# Appendix: Partial waves of the photon propagator and their response at the nuclear radius

## Conventions and question

Units are $\hbar=c=1$, and $m$ is the electron mass. In Feynman gauge, with metric $(+,-,-,-)$ and momentum-space propagator $-ig_{\mu\nu}/(\omega^2-\mathbf k^2+i0)$, the Fourier transform over $\mathbf k$ is $ig_{\mu\nu}G/(4\pi)$ with

$$G=\frac{e^{i\omega r_{12}}}{r_{12}},\qquad r_{12}^2=r_1^2+r_2^2-2r_1r_2\cos\theta .$$

Here $\omega$ denotes the root of the squared frequency that has $\mathrm{Im}\,\omega>0$, or the positive root as the limit $\mathrm{Im}\,\omega\to0^+$. The smaller and larger of $r_1,r_2$ are $r_<$ and $r_>$, with $r_<\neq r_>$.

The reference case is the imaginary frequency $\omega=iy$ with $y=5m$. The inner point lies on the surface of a model gold nucleus of assumed radius $R=$ 7 × 10⁻¹⁵ m, and the outer point lies at $2R$. The nuclear charge does not enter $G$, so gold is represented by this radius alone.

**Question.** How do the partial waves of $G$ respond, in sign and size, if one of the following is changed while the rest is kept?

1. The frequency $y$ is doubled.
2. The inner point moves from $R$ to $3R/2$.
3. The outer point moves from $2R$ to $4R$.
4. The frequency is turned from $5im$ to the real value $5m$.

## The expansion

The function $G$ obeys $(\nabla_1^2+\omega^2)G=-4\pi\,\delta(\mathbf r_1-\mathbf r_2)$. Insert $G=\sum_l(2l+1)\,g_l\,P_l(\cos\theta)$ and

$$\delta(\mathbf r_1-\mathbf r_2)=\frac{\delta(r_1-r_2)}{r_2^2}\sum_l\frac{2l+1}{4\pi}P_l(\cos\theta).$$

Each $l$ then gives

$$\frac1{r_1^2}\frac{d}{dr_1}\left(r_1^2\frac{dg_l}{dr_1}\right)+\left[\omega^2-\frac{l(l+1)}{r_1^2}\right]g_l=-\frac{\delta(r_1-r_2)}{r_2^2}.$$

For $\mathrm{Im}\,\omega>0$, regularity at the origin and decay at infinity require $g_l=A\,j_l(\omega r_<)\,h_l^{(1)}(\omega r_>)$. The derivative of $g_l$ must jump by $-1/r_2^2$ at $r_1=r_2$. With the Wronskian $j_l h_l^{(1)\prime}-j_l' h_l^{(1)}=i/x^2$ this reads $iA/(\omega r_2^2)=-1/r_2^2$, so $A=i\omega$ and

$$\boxed{\frac{e^{i\omega r_{12}}}{r_{12}}=i\omega\sum_{l=0}^{\infty}(2l+1)\,j_l(\omega r_<)\,h_l^{(1)}(\omega r_>)\,P_l(\cos\theta)}$$

Real positive $\omega$ follows by the limit $\mathrm{Im}\,\omega\to0^+$.

**Static limit.** For $x\to0$, $j_l\to x^l/(2l+1)!!$ and $h_l^{(1)}\to-i(2l-1)!!/x^{l+1}$, with $(-1)!!=1$. The powers of $\omega$ cancel, and the series becomes $\sum_l r_<^l/r_>^{l+1}\,P_l(\cos\theta)=1/r_{12}$.

**Imaginary frequency.** Define $i_l(x)=\sqrt{\pi/(2x)}\,I_{l+1/2}(x)$ and $k_l(x)=\sqrt{2/(\pi x)}\,K_{l+1/2}(x)$, so that $k_0=e^{-x}/x$. Then $j_l(ix)=i^l i_l(x)$ and $h_l^{(1)}(ix)=-i^{-l}k_l(x)$, which gives

$$\frac{e^{-yr_{12}}}{r_{12}}=\sum_l v_l P_l(\cos\theta),\qquad v_l=(2l+1)\,y\,i_l(yr_<)\,k_l(yr_>).$$

For $yr_<\to\infty$ at fixed $l$ and fixed $r_>/r_<$, $i_l(x)\to e^x/(2x)$ and $k_l(x)\to e^{-x}/x$. The product $i_lk_l$ then approaches $e^{-y(r_>-r_<)}/(2y^2r_<r_>)$.

With $s=yr_<$ and $t=yr_>$, the two lowest waves are

$$v_0=\frac1{r_>}\,\frac{\sinh s}{s}\,e^{-t},\qquad v_1=\frac{r_<}{r_>^2}\,\frac{3(s\cosh s-\sinh s)}{s^3}\,(1+t)e^{-t}.$$

In the reference case $1/y=$ 7.72 × 10⁻¹⁴ m, $s=$ 0.0906 and $t=$ 0.181. Both arguments are below 1, so the response is ordered by powers of $y$.

## Prediction by reasoning

The expansion

$$\frac{e^{-yr_{12}}}{r_{12}}=\frac1{r_{12}}-y+\frac{y^2r_{12}}2-\dots$$

sorts the effects.

**1. Doubled frequency.** The term $-y$ does not depend on angle, so it acts on the monopole alone. The monopole falls, and its relative change is $-t$ to first order. The dipole first responds through $y^2r_{12}/2$. The distance $r_{12}$ decreases as $\cos\theta$ increases, so its $P_1$ coefficient is negative; it equals $r_<^3/(5r_>^2)-r_<$. Relative to the static dipole $r_</r_>^2$, the correction is $-t^2/2+s^2/10$. Doubling $y$ multiplies it by four, so the relative change is $-3(t^2/2-s^2/10)$ to second order.

**2. Inner point outward.** The static monopole $1/r_>$ does not depend on $r_<$. At $\omega=iy$, however, the monopole inside the sphere of radius $r_>$ obeys

$$r_<^2\frac{dv_0}{dr_<}=y^2\int_0^{r_<}r^2v_0(r)\,dr>0,$$

because $v_0$ is the angular average of a positive function. The monopole therefore rises. With $v_0$ taken as constant under the integral, the relative change is $y^2\left[(3R/2)^2-R^2\right]/6=5s^2/24$.

**3. Outer point outward.** The static factor $1/r_>$ halves, and the exponential removes a further fraction $t$ to first order. The relative change is $(1-t)/2-1=-(1+t)/2$.

**4. Real frequency.** The constant $-y$ is replaced by $i\omega$. The real part of the monopole regains what the constant had removed, so it rises by the relative amount $t$ to first order. An imaginary part appears with positive sign.

## Prediction by calculation

The closed forms give the ratios of new to old values, with $s$ and $t$ taken in the reference case:

- Change 1, monopole: $e^{-t}\cosh s$. The dipole ratio follows from $v_1$ at $(2s,2t)$ and $(s,t)$.
- Change 2, monopole: $\dfrac{2\sinh(3s/2)}{3\sinh s}$.
- Change 3, monopole: $e^{-t}/2$.
- Change 4, real part of the monopole: $\dfrac{\sin s\,\cos t}{\sinh s\;e^{-t}}$, since $v_0=\dfrac{\sin s}{s}\,\dfrac{e^{it}}{r_>}$ at $\omega=5m$.

| Change | Wave | Leading-order estimate (%) | Closed form (%) |
|---|---|---|---|
| 1. $y$ doubled | monopole | −18.1 | −16.2 |
| 1. $y$ doubled | dipole | −4.68 | −3.54 |
| 2. $r_<$ from $R$ to $3R/2$ | monopole | 0.171 | 0.171 |
| 3. $r_>$ from $2R$ to $4R$ | monopole | −59.1 | −58.3 |
| 4. $5im$ to $5m$ | monopole, real part | 18.1 | 17.6 |

All five signs agree with the reasoning. In change 4 the ratio of imaginary to real part is $\tan t=$ 0.183.

The next orders account for the direction of the differences in change 1. For the monopole, $e^{-t}\cosh s=1-t+(t^2+s^2)/2+\dots$, and the second-order term adds 2.05 percentage points. For the dipole, the factor $(1+t)e^{-t}=1-t^2/2+t^3/3-\dots$ contributes $7t^3/3$ on doubling, which adds 1.39 percentage points.

The dipole responds less than the monopole to the doubled frequency because its first correction is quadratic in $y$, whereas that of the monopole is linear. The inner point acts on the monopole through $s^2$, so its effect vanishes in the static limit.

As the frequency grows, the monopole falls linearly at first, whereas the dipole starts flat and falls more slowly; both closed forms lie above their leading-order estimates. The curves show $v_0$ and $v_1$ at imaginary frequency $\omega=iy$, each divided by its static value, with $r_<=R$ and $r_>=2R$ held fixed at $R=$ 7 × 10⁻¹⁵ m. The vertical lines mark the reference frequency and its double.

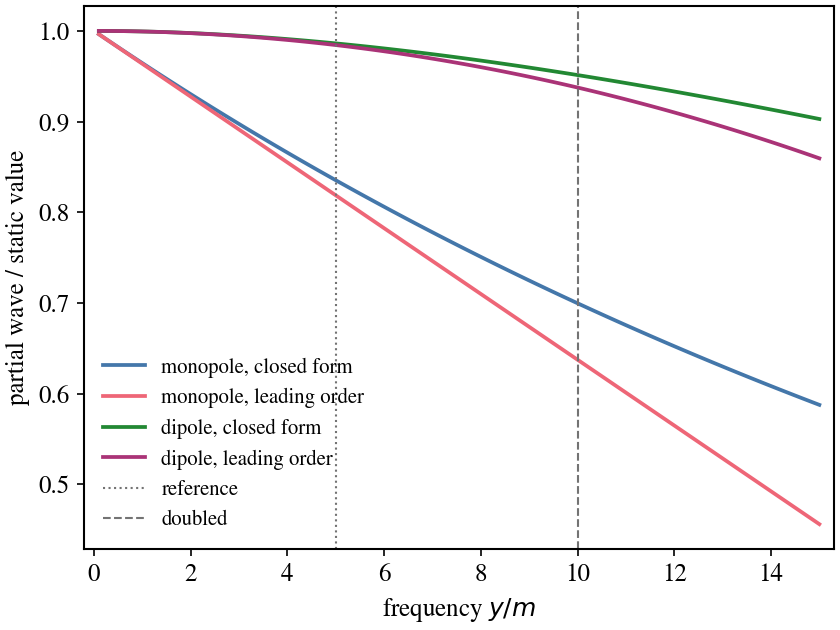

